# Most penetrating particle size of a fibrous filter

A fibre collects particles that diffuse to its surface and particles whose streamline passes within one particle radius of it. The diffusion efficiency $E_D$ falls with particle diameter $d$; the interception efficiency $E_R$ rises. Their sum has a minimum at a diameter $d_{\min}$, where the filter lets the largest fraction through. Both efficiencies are derived below from one flow field, and their sum is then minimised.

## 1. Notation and premises

The filter is a layer of thickness $L$ made of fibres of diameter $d_f=2a$, which fill a volume fraction $\alpha$. The gas has temperature $T$, density $\rho$, viscosity $\mu$ and mean free path $\lambda$. The particles have number density $n$ and diffusion coefficient $D$.

**Velocity convention.** $U$ is the superficial velocity: the volume flow at the pressure and temperature in the filter, divided by the whole face area.

Dimensionless groups:

$$R=\frac{d}{d_f},\qquad \mathrm{Pe}=\frac{Ud_f}{D},\qquad \mathrm{Re}=\frac{\rho Ud_f}{\mu},\qquad \mathrm{Kn}=\frac{2\lambda}{d}.$$

**Efficiency convention.** Let $J$ be the number of particles captured per unit time and unit fibre length from gas of particle density $n_0$. The single-fibre efficiency compares $J$ with the flow of particles at velocity $U$ through the projected area of the fibre:

$$E=\frac{J}{n_0Ud_f}.\tag{1}$$

**Premises.**

- **P1, flow.** The flow is steady, incompressible and creeping ($\mathrm{Re}\ll1$). The gas does not slip on fibres or particles ($\mathrm{Kn}\ll1$).
- **P2, Kuwabara cell.** The fibres are identical parallel cylinders normal to the flow. Each sits in a coaxial cell of radius $b=a/\sqrt\alpha$, so that the cell has the solid fraction of the filter. On the cell boundary the radial velocity is that of a uniform stream $U$, and the vorticity vanishes.
- **P3, particles.** The particles are dilute spheres without inertia. They feel no gravitational or electric force and do not interact with a fibre before contact. Their centres move with the gas and diffuse with the Stokes–Einstein coefficient ($k_B$ is the Boltzmann constant)

$$D=\frac{k_BT}{3\pi\mu d}.\tag{2}$$

- **P4, capture.** A particle that touches a fibre stays there. The deposit does not alter the flow.
- **P5, thin layers.** The particle radius $d/2$ and the thickness $\delta$ of the diffusion layer are small compared with both $a$ and $b-a$. This requires $R\ll1$ and $\mathrm{Pe}\gg1$.
- **P6, mixing.** Each fibre is approached by gas with the mean particle density at its depth. This density changes little across one cell and is carried through the filter by the mean flow.
- **P7, addition rule.** $E=E_D+E_R$, with $E_D$ calculated for diffusing point particles and $E_R$ for non-diffusing particles of finite size.

## 2. From one fibre to the filter

Let $z$ be the coordinate along the mean flow. A fibre has cross-section $\pi d_f^2/4$, so unit volume holds a fibre length $4\alpha/(\pi d_f^2)$. By (1) and P6, each unit of length removes $EnUd_f$ particles per unit time. The particle balance for a slice $dz$ is

$$U\frac{dn}{dz}=-\frac{4\alpha}{\pi d_f^2}\,EnUd_f .$$

Integration from $z=0$ to $L$ gives the penetration

$$P=\frac{n(L)}{n(0)}=\exp\left(-\frac{4\alpha L}{\pi d_f}\,E\right).\tag{3}$$

The factor multiplying $E$ does not contain $d$. The maximum of $P(d)$ therefore lies at the minimum of $E(d)$.

## 3. Flow around a fibre

Use polar coordinates $(r,\theta)$ centred on the fibre, with $\theta=0$ pointing upstream, so that $z=-r\cos\theta$ within a cell. Continuity is satisfied by a stream function $\psi$ with

$$u_r=-\frac1r\frac{\partial\psi}{\partial\theta},\qquad u_\theta=\frac{\partial\psi}{\partial r}.$$

The difference of $\psi$ between two streamlines is the volume flow between them per unit fibre length.

By P2, $u_r=-U\cos\theta$ at $r=b$. This $U$ is indeed the superficial velocity. Since $u_z=\nabla\cdot(z\mathbf u)$ and $\mathbf u=0$ on the fibre, the divergence theorem gives

$$\int u_z\,dA=\int_0^{2\pi}(-b\cos\theta)(-U\cos\theta)\,b\,d\theta=\pi b^2U,$$

so the mean of $u_z$ over the whole cell, fibre included, is $U$.

The vorticity is $\nabla^2\psi$. The curl of the Stokes equation removes the pressure and leaves $\nabla^4\psi=0$. The boundary condition at $r=b$ calls for the angular factor $\sin\theta$:

$$\psi=Ua\,F(s)\sin\theta,\qquad s=r/a .$$

On this form the Laplacian acts through the operator $\mathcal LF=F''+F'/s-F/s^2$. Since $\mathcal Ls^k=(k^2-1)s^{k-2}$ and $\mathcal L(s\ln s)=2/s$, the general solution of $\mathcal L^2F=0$ is

$$F=c_1s^3+c_2s+\frac{c_3}{s}+c_4\,s\ln s,\qquad \mathcal LF=8c_1s+\frac{2c_4}{s}.$$

Four conditions fix the constants.

1. Zero vorticity at $s=\alpha^{-1/2}$ gives $c_1=-\alpha c_4/4$.
2. No flow through the fibre, $F(1)=0$, gives $c_1+c_2+c_3=0$.
3. No slip, $F'(1)=0$, gives $3c_1+c_2-c_3+c_4=0$. Together with the first two conditions, $c_3=(2-\alpha)c_4/4$ and $c_2=-(1-\alpha)c_4/2$.
4. The uniform stream at the cell boundary, $F=s$ at $s=\alpha^{-1/2}$, gives $c_4=1/\mathrm{Ku}$.

Here $\mathrm{Ku}$ is the Kuwabara factor,

$$\mathrm{Ku}=-\tfrac12\ln\alpha-\tfrac34+\alpha-\tfrac14\alpha^2=\int_\alpha^1\frac{(1-t)^2}{2t}\,dt .\tag{4}$$

The integral form shows that $\mathrm{Ku}>0$ for $0<\alpha<1$. The solution is

$$F(s)=\frac1{\mathrm{Ku}}\left[s\ln s-\frac{1-\alpha}{2}\,s+\frac{2-\alpha}{4s}-\frac{\alpha}{4}\,s^3\right].\tag{5}$$

**Near the surface.** Put $y=r-a$. From (5), $F''(1)=2(1-\alpha)/\mathrm{Ku}$ and $F'''(1)=-4/\mathrm{Ku}$. The Taylor series is

$$F=\frac1H\left(\frac ya\right)^2\left[1-\frac{2}{3(1-\alpha)}\frac ya+\dots\right],\qquad H\equiv\frac{\mathrm{Ku}}{1-\alpha}.\tag{6}$$

By P5, capture takes place at small $y/a$, and the leading term is kept:

$$\psi=By^2\sin\theta,\qquad B=\frac{U}{Ha}.\tag{7}$$

To the same order the velocity components are

$$u_\theta=2By\sin\theta,\qquad u_r=-\frac{B}{a}\,y^2\cos\theta .\tag{8}$$

The packing enters the flow near the wall, and hence both efficiencies, through the single number $H$.

## 4. Interception

Set $D=0$. A particle centre then stays on its streamline. By (7), the streamline $\psi>0$ runs at height $y=\sqrt{\psi/(B\sin\theta)}$, which is least at $\theta=\pi/2$. The particle touches the fibre if this least height is at most $d/2$. The limiting streamline is therefore

$$\psi_c=B\,(d/2)^2 .$$

All particles between the axis $\psi=0$ and $\psi_c$ are captured, on each of the two sides of the fibre. Hence $J=2n_0\psi_c$. With (1) and $d/2=aR$,

$$E_R=\frac{2Ba^2R^2}{2aU}=\frac{R^2}{H}=\frac{1-\alpha}{\mathrm{Ku}}\,R^2 .\tag{9}$$

## 5. Diffusion

**Layer equation.** Take point particles. Their steady density obeys $\mathbf u\cdot\nabla n=D\nabla^2n$, with

$$\nabla^2=\frac{\partial^2}{\partial r^2}+\frac1r\frac{\partial}{\partial r}+\frac1{r^2}\frac{\partial^2}{\partial\theta^2}.$$

In a layer of thickness $\delta$, the second and third terms are of order $\delta/a$ and $(\delta/a)^2$ relative to the first. By P5 they are dropped, and $r$ is replaced by $a$ in the convective term. With (8),

$$\frac Ba\left(2y\sin\theta\,\frac{\partial n}{\partial\theta}-y^2\cos\theta\,\frac{\partial n}{\partial y}\right)=D\,\frac{\partial^2n}{\partial y^2}.\tag{10}$$

The boundary conditions are $n=0$ at $y=0$ (P4) and $n\to n_0$ outside the layer (P6).

**Stream function as coordinate.** Change variables from $(\theta,y)$ to $(\theta,\psi)$. Convection does not change $\psi$, so the left side of (10) becomes $(u_\theta/a)\,\partial n/\partial\theta$ at fixed $\psi$. On the right, $\partial/\partial y=u_\theta\,\partial/\partial\psi$. One factor $u_\theta$ cancels:

$$\frac1a\left(\frac{\partial n}{\partial\theta}\right)_\psi=D\,\frac{\partial}{\partial\psi}\left(u_\theta\frac{\partial n}{\partial\psi}\right),\qquad u_\theta=2\sqrt{B\psi\sin\theta}.$$

The angular factor is absorbed in a new variable

$$\tau=2Da\sqrt B\;S(\theta),\qquad S(\theta)=\int_0^\theta\sqrt{\sin\theta'}\,d\theta',$$

which leaves

$$\frac{\partial n}{\partial\tau}=\frac{\partial}{\partial\psi}\left(\sqrt\psi\,\frac{\partial n}{\partial\psi}\right).\tag{11}$$

The conditions are now $n=0$ at $\psi=0$, $n\to n_0$ as $\psi\to\infty$, and $n=n_0$ at $\tau=0$. The last holds because a streamline with $\psi>0$ comes from outside the layer as $\theta\to0$.

**Similarity solution.** Equation (11) and its conditions are unchanged by the scaling $\psi\to\kappa^2\psi$, $\tau\to\kappa^3\tau$. Seek a solution in terms of an invariant of this scaling:

$$n=n_0\,g(\eta),\qquad \eta=\frac{\sqrt\psi}{(9\tau/4)^{1/3}}.$$

The left side of (11) becomes $-n_0\eta g'/(3\tau)$ and the right side $n_0g''/(9\tau\eta)$. Thus

$$g''+3\eta^2g'=0,\qquad g(0)=0,\qquad g(\infty)=1 .$$

One integration gives $g'\propto e^{-\eta^3}$. Since $\int_0^\infty e^{-t^3}dt=\Gamma(4/3)$, a second gives

$$g(\eta)=\frac1{\Gamma(4/3)}\int_0^\eta e^{-t^3}dt .\tag{12}$$

**Layer thickness.** Insert $\psi$, $\tau$ and $B$ in $\eta$, and use $D/U=2a/\mathrm{Pe}$. The result has the form $\eta=y/\delta(\theta)$, which defines the thickness:

$$\delta(\theta)=\frac{a}{\sqrt{\sin\theta}}\left(\frac{9H\,S(\theta)}{\mathrm{Pe}}\right)^{1/3}.\tag{13}$$

At the front, $S\to\tfrac23\theta^{3/2}$, and $\delta$ tends to the finite value $a(6H/\mathrm{Pe})^{1/3}$. Towards the rear, $\delta$ grows as $(\pi-\theta)^{-1/2}$. The rear sector in which $\delta$ is not small shrinks to zero as $\mathrm{Pe}\to\infty$, and the flux integral below converges there. At leading order the integral is therefore taken up to $\theta=\pi$.

**Capture rate.** The flux density to the wall is

$$j(\theta)=D\left.\frac{\partial n}{\partial y}\right|_{y=0}=\frac{Dn_0}{\Gamma(4/3)\,\delta(\theta)}.$$

Sum over both sides of the fibre and use $dS=\sqrt{\sin\theta}\,d\theta$:

$$J=2a\int_0^\pi j\,d\theta=\frac{2Dn_0}{\Gamma(4/3)}\left(\frac{\mathrm{Pe}}{9H}\right)^{1/3}\int_0^{S_\pi}S^{-1/3}dS=\frac{3Dn_0\,S_\pi^{2/3}}{\Gamma(4/3)}\left(\frac{\mathrm{Pe}}{9H}\right)^{1/3}.$$

The upper limit is a beta integral, $S_\pi=S(\pi)=\sqrt\pi\,\Gamma(3/4)/\Gamma(5/4)$, equal to 2.396. Division by $n_0Ud_f=n_0D\,\mathrm{Pe}$ gives

$$E_D=C\,H^{-1/3}\,\mathrm{Pe}^{-2/3},\qquad C=\frac{(3S_\pi^2)^{1/3}}{\Gamma(4/3)},\tag{14}$$

with $C=$ 2.892.

## 6. The efficiency minimum

Collect the gas properties and the velocity in one length $\ell$:

$$\ell^2=\frac{k_BT}{3\pi\mu U}.$$

By (2), $D=U\ell^2/d$ and $\mathrm{Pe}=d\,d_f/\ell^2$. With P7, (9) and (14),

$$E(d)=C\,H^{-1/3}\left(\frac{\ell^2}{d\,d_f}\right)^{2/3}+\frac{d^2}{H\,d_f^2}.\tag{15}$$

The first term varies as $d^{-2/3}$ and the second as $d^2$. Differentiation with respect to $\ln d$ multiplies each term by its exponent:

$$\frac{\partial E}{\partial\ln d}=-\frac23E_D+2E_R,\qquad \frac{\partial^2E}{\partial(\ln d)^2}=\frac49E_D+4E_R>0 .$$

The first derivative increases steadily from negative to positive values, so (15) has a single stationary point, a minimum. There

$$\boxed{E_R=\tfrac13E_D}\tag{16}$$

Diffusion supplies three quarters of the capture at the minimum and interception one quarter. This ratio follows from the two exponents, whatever the prefactors.

Insert the two terms of (15) in (16) and collect the powers of $d$:

$$d^{8/3}=\frac C3\,H^{2/3}\,\ell^{4/3}\,d_f^{4/3}.$$

Raising to the power $3/8$ gives $d_{\min}=(C/3)^{3/8}H^{1/4}\sqrt{\ell\,d_f}$. Written out,

$$\boxed{d_{\min}=\left[\frac C3\left(\frac{\mathrm{Ku}}{1-\alpha}\right)^{2/3}\right]^{3/8}\left(\frac{k_BT}{3\pi\mu U}\right)^{1/4}d_f^{1/2}}\tag{17}$$

with $C/3=$ 0.964.

**Depth of the minimum.** By (16), $E_{\min}=4E_R=4d_{\min}^2/(Hd_f^2)$. Hence, with (3),

$$E_{\min}=4\left(\frac C3\right)^{3/4}\frac{\ell}{\sqrt H\,d_f},\qquad -\ln P_{\max}=\frac{16}{\pi}\left(\frac C3\right)^{3/4}\frac{\alpha L\,\ell}{\sqrt H\,d_f^2}.\tag{18}$$

**Shape of the curve.** Put $x=d/d_{\min}$. The two terms start from $\tfrac34E_{\min}$ and $\tfrac14E_{\min}$ at $x=1$ and follow their power laws:

$$\frac{E}{E_{\min}}=\frac{\ln P}{\ln P_{\max}}=\frac{3x^{-2/3}+x^2}{4}.\tag{19}$$

The two mechanisms contribute equally at $x=3^{3/8}$, which is 1.51. The crossing of $E_D$ and $E_R$ thus lies above the most penetrating size.

**Consequences of (17) and (18).**

- Thickness: $d_{\min}$ does not depend on $L$, while $-\ln P_{\max}\propto L$.
- Velocity: $d_{\min}\propto U^{-1/4}$ and $-\ln P_{\max}\propto U^{-1/2}$. Faster flow moves the penetration peak to smaller particles and raises it.
- Fibre diameter, at fixed $\alpha$ and $L$: $d_{\min}\propto d_f^{1/2}$ and $-\ln P_{\max}\propto d_f^{-2}$. Finer fibres move the peak to smaller particles and lower it.
- Pressure $p$, for an ideal gas at fixed $T$ with $\mu$ independent of $p$: at fixed $U$, neither result changes with $p$. At fixed mass flow, $U\propto1/p$, so $d_{\min}\propto p^{1/4}$ and $-\ln P_{\max}\propto p^{1/2}$, as long as P1–P6 hold.

## 7. Role of the addition rule and range of validity

Drop P7 and keep P1–P6. Diffusion and finite size now act together: (10) holds for $y>d/2$, with $n=0$ at $y=d/2$. In the variables $Y=2y/d$ and $N=n/n_0$,

$$\frac\Pi2\left(2Y\sin\theta\,\frac{\partial N}{\partial\theta}-Y^2\cos\theta\,\frac{\partial N}{\partial Y}\right)=\frac{\partial^2N}{\partial Y^2},\qquad \Pi=\frac{R^3\,\mathrm{Pe}}{H}=\frac{d^4}{H\ell^2d_f^2}.$$

The conditions, $N=0$ at $Y=1$ and $N\to1$ in the incoming gas, contain no parameter. The solution therefore depends on the physical data through $\Pi$ alone.

Since $N=0$ on the capture surface, the flux there is diffusive, and $J=(2Dn_0/R)\int_0^\pi\partial_YN\,d\theta$ at $Y=1$. Divide by $n_0D\,\mathrm{Pe}$ and use $R\,\mathrm{Pe}=d^2/\ell^2=\sqrt{H\Pi}\,d_f/\ell$:

$$E=\frac{\ell}{\sqrt H\,d_f}\,\Phi(\Pi),\qquad \Phi(\Pi)=\frac{2}{\sqrt\Pi}\int_0^\pi\left.\frac{\partial N}{\partial Y}\right|_{Y=1}d\theta .\tag{20}$$

The prefactor does not contain $d$. A minimum of $E(d)$ is thus a minimum of $\Phi$, at some pure number $\Pi_*$, and

$$d_{\min}=\Pi_*^{1/4}H^{1/4}\sqrt{\ell\,d_f},\qquad E_{\min}=\Phi(\Pi_*)\,\frac{\ell}{\sqrt H\,d_f}.$$

The power laws of (17) and (18) therefore hold without P7. The addition rule supplies the split (16) and the numerical coefficients. It amounts to setting $\Phi=C\,\Pi^{-1/6}+\Pi^{1/2}$, for which $\Pi_*=(C/3)^{3/2}$, or 0.947.

By (13), the two lengths of P5 are related by

$$\frac{\delta(\pi/2)}{d/2}=\left(\frac{9S_\pi}{2\Pi}\right)^{1/3},$$

which equals 2.25 at $\Pi_*$. This has two consequences. First, the two lengths are comparable at the minimum, so P7 is a separate premise and does not follow from P5. Second, one condition makes both layers thin there:

$$R_{\min}=\frac{d_{\min}}{d_f}=\left(\frac C3\right)^{3/8}H^{1/4}\sqrt{\frac{\ell}{d_f}}\;\ll\;\min\left(1,\ \alpha^{-1/2}-1\right).$$

Results (16)–(19) hold under P1–P7, with this condition, $\mathrm{Re}\ll1$ and $2\lambda/d_{\min}\ll1$.

## 8. Illustration: compressed nitrogen

Nitrogen at $p=$ 2 MPa and $T=$ 300 K passes through a filter at a superficial velocity of 2 cm/s. It is modelled as an ideal gas of molecular mass $m=$ 28 amu with an assumed viscosity of 1.8 × 10⁻⁵ Pa s. The model filter has an assumed fibre diameter of 5 µm, an assumed solid fraction of 0.1 and an assumed thickness of 10 mm. The results are those of this model.

**Flow factors and length scale.** Equations (4) and (6) give $\mathrm{Ku}=$ 0.499 and $H=$ 0.554. The length $\ell$ is 34.9 nm.

**Most penetrating size.** Equation (17) gives $d_{\min}=$ 356 nm. At this size $D=$ 6.86 × 10⁻¹¹ m²/s and $\mathrm{Pe}=$ 1460.

**Small parameters.** The density is $\rho=pm/(k_BT)$, or 22.5 kg/m³. The mean free path, defined through the viscosity as $\lambda=(\mu/p)\sqrt{\pi k_BT/(2m)}$, is 3.37 nm.

| Premise | Group at $d_{\min}$ | Value |
|---|---|---|
| Creeping flow | $\mathrm{Re}$ | 0.125 |
| No slip | $\mathrm{Kn}$ | 0.0189 |
| Small particle | $R$ | 0.0711 |
| Thin layer | $\delta(\pi/2)/a$ | 0.160 |
| Layer within the cell | $\delta(\pi/2)/(b-a)$ | 0.0740 |

Each group is below $1/5$. The cubic term dropped from (6) is 5.3 % of the quadratic term at $y=d/2$ and 12 % at $y=\delta(\pi/2)$.

**Efficiencies and penetration.** From (14), (9) and (3):

| $d/d_{\min}$ | $d$ (nm) | $E_D$ | $E_R$ | $E$ | $P$ |
|---|---|---|---|---|---|
| 1/3 | 119 | 0.0570 | 0.00101 | 0.0580 | 3.8 × 10⁻⁷ |
| 1/2 | 178 | 0.0435 | 0.00228 | 0.0458 | 8.7 × 10⁻⁶ |
| 1 | 356 | 0.0274 | 0.00913 | 0.0365 | 9.1 × 10⁻⁵ |
| 3/2 | 534 | 0.0209 | 0.0205 | 0.0415 | 2.6 × 10⁻⁵ |
| 2 | 711 | 0.0173 | 0.0365 | 0.0538 | 1.1 × 10⁻⁶ |

At 356 nm, interception contributes one third as much as diffusion, and the model filter passes its largest fraction of particles, 9.1 × 10⁻⁵. The penetration is lower by a factor of 11 at half this diameter and by a factor of 81 at twice this diameter.

Diffusion and interception are compared with their sum (15) as functions of $d$, on logarithmic axes, for the model filter with $d_f=$ 5 µm and $\alpha=$ 0.1 at $U=$ 2 cm/s and $T=$ 300 K. The falling line $E_D\propto d^{-2/3}$ and the rising line $E_R\propto d^2$ cross at 537 nm. Because interception rises more steeply than diffusion falls, the broad minimum of $E$ lies below the crossing, at $d_{\min}=$ 356 nm, where diffusion still dominates.

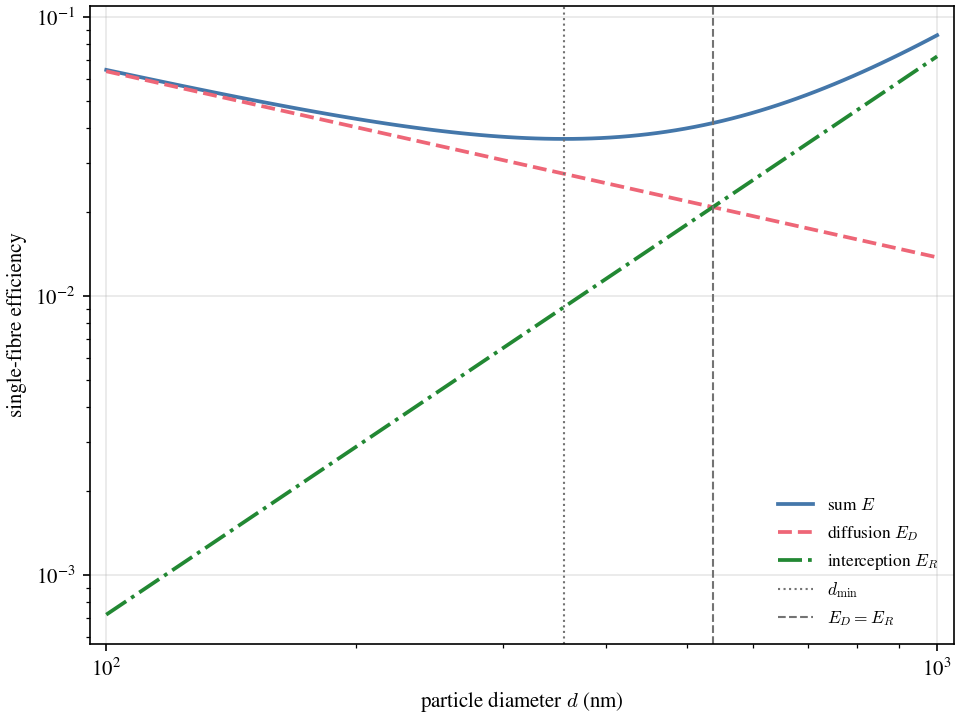

